# When bare sites are not randomly placed: the tail of bromine uptake on Si(100)

Bromine molecules can bond to a silicon surface in two ways. In pair adsorption, a molecule splits and both atoms bond to neighbouring bare sites. In abstraction, one atom bonds to a bare site and the other leaves for the gas. Let $u(t)$ be the fraction of sites still bare after a dose time $t$, with $u(0)=1$. Let $a$ be the abstraction rate per bare site and $b$ the two-site uptake rate. The rate law

$$\frac{du}{dt}=-au-bu^2$$

has the solution

$$u_{\rm r}(t)=\frac{a\,e^{-at}}{a+b\,(1-e^{-at})}.$$

The subscript r stands for random placement. This text examines that assumption: the chance that a site is bare does not depend on whether its neighbour is bare. Without it, the exponential tail keeps its rate $a$ but changes its height.

## The model and its premises

Take a model of Br$_2$ on Si(100) in which the bonding sites form long, independent rows. Each site has two neighbours in its row, and pairs adsorb along the row. This geometry is assumed, as are the following conditions:

- Gas pressure and surface temperature are constant, so the rates are constant.
- Each bonded atom stays on its site. It neither desorbs nor migrates.
- The atom released by abstraction does not return.
- Each neighbouring pair of bare sites receives a molecule at rate $k$.
- Each bare site undergoes abstraction at rate $a$, whatever the state of its neighbours.

## Where random placement enters

A bare site can be lost to a pair event with its left neighbour or with its right neighbour. Let $P_2$ be the probability that two given neighbouring sites are both bare. The balance for the model is then

$$\frac{du}{dt}=-au-2kP_2.$$

Random placement enters at the next step, which sets $P_2=u^2$. Comparison with the original rate law gives $b=2k$. This convention is kept below, so both descriptions start with the same uptake rate, $a+b$.

To drop the assumption, $P_2$ has to be calculated from the events on the row.

## Following blocks of bare sites

Let $P_n$ be the probability that $n$ given consecutive sites are all bare. Thus $P_1=u$, and $P_n(0)=1$ for every $n$. Such a block is destroyed in three ways:

1. Abstraction occurs at one of its $n$ sites.
2. A pair adsorbs on one of its $n-1$ internal neighbouring pairs.
3. A pair adsorbs across one of its two ends, which requires the next site outside to be bare as well.

Together these give

$$\frac{dP_n}{dt}=-\left[na+(n-1)k\right]P_n-2kP_{n+1}.$$

Try $P_n=u\,q^{\,n-1}$. Here $q=P_2/P_1$ is the probability that a given neighbour of a bare site is also bare. Division of the block equation by $P_n$ gives

$$\frac{1}{u}\frac{du}{dt}+\frac{n-1}{q}\frac{dq}{dt}
=-a-2kq-(n-1)(a+k).$$

This holds for every $n$ if

$$\frac{dq}{dt}=-(a+k)q,\qquad
\frac{du}{dt}=-(a+2kq)u.$$

With $q(0)=u(0)=1$, integration gives

$$q=e^{-(a+k)t},$$

$$u(t)=\exp\left[-at-C\left(1-e^{-(a+k)t}\right)\right],
\qquad C=\frac{2k}{a+k}.$$

The trial form is the required solution, not merely one of several. The difference between two solutions with values from 0 to 1 starts at zero and has magnitude at most 1. Integrating the block equation $m$ times bounds this difference by $(2kt)^m/m!$, which tends to zero as $m$ grows.

## The first correction

The ratio of the actual number of bare pairs to the number expected from random placement is

$$g=\frac{P_2}{u^2}=\frac{q}{u}
=\exp\left[-kt+C\left(1-e^{-(a+k)t}\right)\right].$$

At short times the exponent begins as $-kt+2kt$, so

$$g=1+kt+\cdots.$$

Bare pairs are initially more numerous than random placement predicts at the same bare fraction. A pair event removes two neighbouring bare sites together, so it breaks up fewer other bare pairs than two separate losses would.

Let $\delta=u-u_{\rm r}$. Subtracting the two rate laws gives, to first order in time,

$$\frac{d\delta}{dt}=-b(g-1)+\cdots=-bkt+\cdots.$$

Integration with $\delta(0)=0$ and $k=b/2$ yields the first correction:

$$\boxed{\delta=-\frac{b^2t^2}{4}+\cdots}$$

The correction is negative and does not contain $a$. At the start, neighbour correlations therefore make the surface fill faster.

At long times the sign of the effect reverses. The factor $g$ tends to zero because $1-e^{-(a+k)t}$ approaches 1 while $-kt$ keeps falling. Few bare sites then have a bare neighbour, and pair adsorption runs out of places to act.

## The correction to the tail

For $at\gg1$, random placement gives

$$u_{\rm r}\to\frac{a}{a+b}\,e^{-at}.$$

For $(a+k)t\gg1$, the row gives

$$u\to e^{-C}e^{-at}.$$

The slope on a logarithmic plot is the same in both cases. The ratio of the heights is

$$\frac{u}{u_{\rm r}}\to\left(1+\frac{b}{a}\right)e^{-C}.$$

Weak abstraction means $a\ll b$. As $a/b\to0$, $C$ tends to 2, so the height of the row's tail tends to $e^{-2}$, or 0.135. The height of the random-placement tail tends to zero. The two results therefore separate most clearly in the regime where abstraction is slow.

The reason is the population of isolated bare sites. Given that a site is bare, the probability that both its neighbours are occupied is

$$1-2q+\frac{P_3}{P_1}=1-2q+q^2=(1-q)^2.$$

This probability approaches 1. Pair adsorption cannot fill such a site, so abstraction has to do so. Under random placement, a given neighbour of a bare site is bare with probability $u_{\rm r}$, and pair adsorption continues to remove sites that would be isolated on the row.

## Size for weak abstraction

Use an assumed two-site uptake rate $b$ of 1 s$^{-1}$ and an assumed abstraction rate $a$ of 0.01 s$^{-1}$. The numbers below are results of this model, not measured properties of Si(100).

At 0.1 s, the first correction $-b^2t^2/4$ is −0.00250. The full difference between the two solutions is −0.00202. Later values are:

| Dose time (s) | Bare fraction, random placement | Bare fraction, row | Row / random |
|---:|---:|---:|---:|
| 1 | 0.496 | 0.452 | 0.911 |
| 5 | 0.162 | 0.156 | 0.964 |
| 10 | 0.0860 | 0.129 | 1.50 |
| 100 | 0.00573 | 0.0518 | 9.04 |

The curves meet at 5.43 s. The early correction has by then been cancelled by the shortage of bare pairs. In the long-time limit, the row has 14.2 times the bare fraction predicted by random placement.

The two tails become nearly parallel straight lines, with the row's tail well above that of random placement: the decay rate is the same, but the height is not. Plotted is the bare fraction on a logarithmic scale against dose time, with $b$ fixed at 1 s$^{-1}$ and $a$ at 0.01 s$^{-1}$.

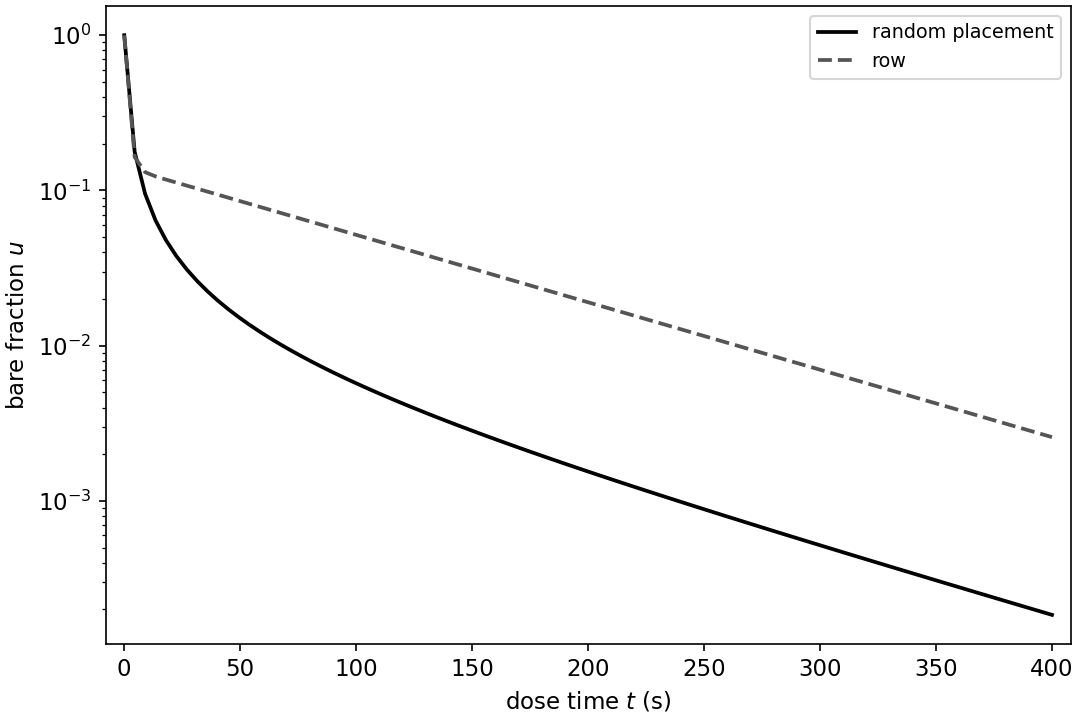

### When abstraction takes over

Define the crossover as the time when pair adsorption and abstraction fill sites at equal rates. Random placement requires $bu_{\rm r}=a$, which gives, for $b>a$,

$$t_{\rm r}=\frac{1}{a}\ln\frac{2b}{a+b}.$$

On the row the condition is $2kq=a$, or $q=a/b$. Hence

$$t_{\rm row}=\frac{\ln(b/a)}{a+b/2}.$$

| | Random placement | Row |
|---|---:|---:|
| Crossover time (s) | 68.3 | 9.03 |
| Bare fraction at crossover | 0.0100 | 0.131 |

Abstraction takes over earlier on the row, with more of the surface still bare. At that moment, a fraction 0.980 of the bare sites have two occupied neighbours.

### How many sites abstraction fills

The total fraction of sites filled by abstraction is $\int_0^\infty au\,dt$. For random placement, the substitution $s=1-e^{-at}$ gives

$$A_{\rm r}=\int_0^1\frac{a\,ds}{a+bs}
=\frac{a}{b}\ln\left(1+\frac{b}{a}\right).$$

For the row, expand the factor $\exp[Ce^{-(a+k)t}]$ in powers of its exponent and integrate each term:

$$A_{\rm row}=e^{-C}\sum_{n=0}^{\infty}
\frac{C^n}{n!\,[1+n(1+k/a)]}.$$

These fractions are 0.0462 for random placement and 0.150 for the row. As $a/b\to0$, the first tends to zero. In the second, the term with $n=0$ survives, leaving $e^{-2}$. Even very slow abstraction therefore has a finite share of the surface to fill, provided that the dose lasts long enough.

## What this does to a dose time

Suppose that the modification step must reduce the bare fraction to a target $u_*$ of 0.02. Solving the random-placement result for time gives

$$t_{*,\rm r}=\frac{1}{a}\ln\frac{b+a/u_*}{a+b}.$$

On the row, once $q$ can be dropped from the exponent,

$$t_{*,\rm row}=\frac{1}{a}\left[\ln\frac{1}{u_*}-C\right].$$

The calculated dose times are 39.6 s for random placement and 195 s for the row. At the latter time $q$ is 6.1 × 10⁻⁴⁴, which justifies dropping it here. The row needs 4.93 times the dose time.

If the shorter time were used on the row, the bare fraction would be 0.0948, rather than the target 0.02. For a dose recipe under these premises, the initial uptake rate is therefore not enough to set the end point. The calculation also needs the number of isolated sites left by pair adsorption, because their removal proceeds at the slow rate $a$.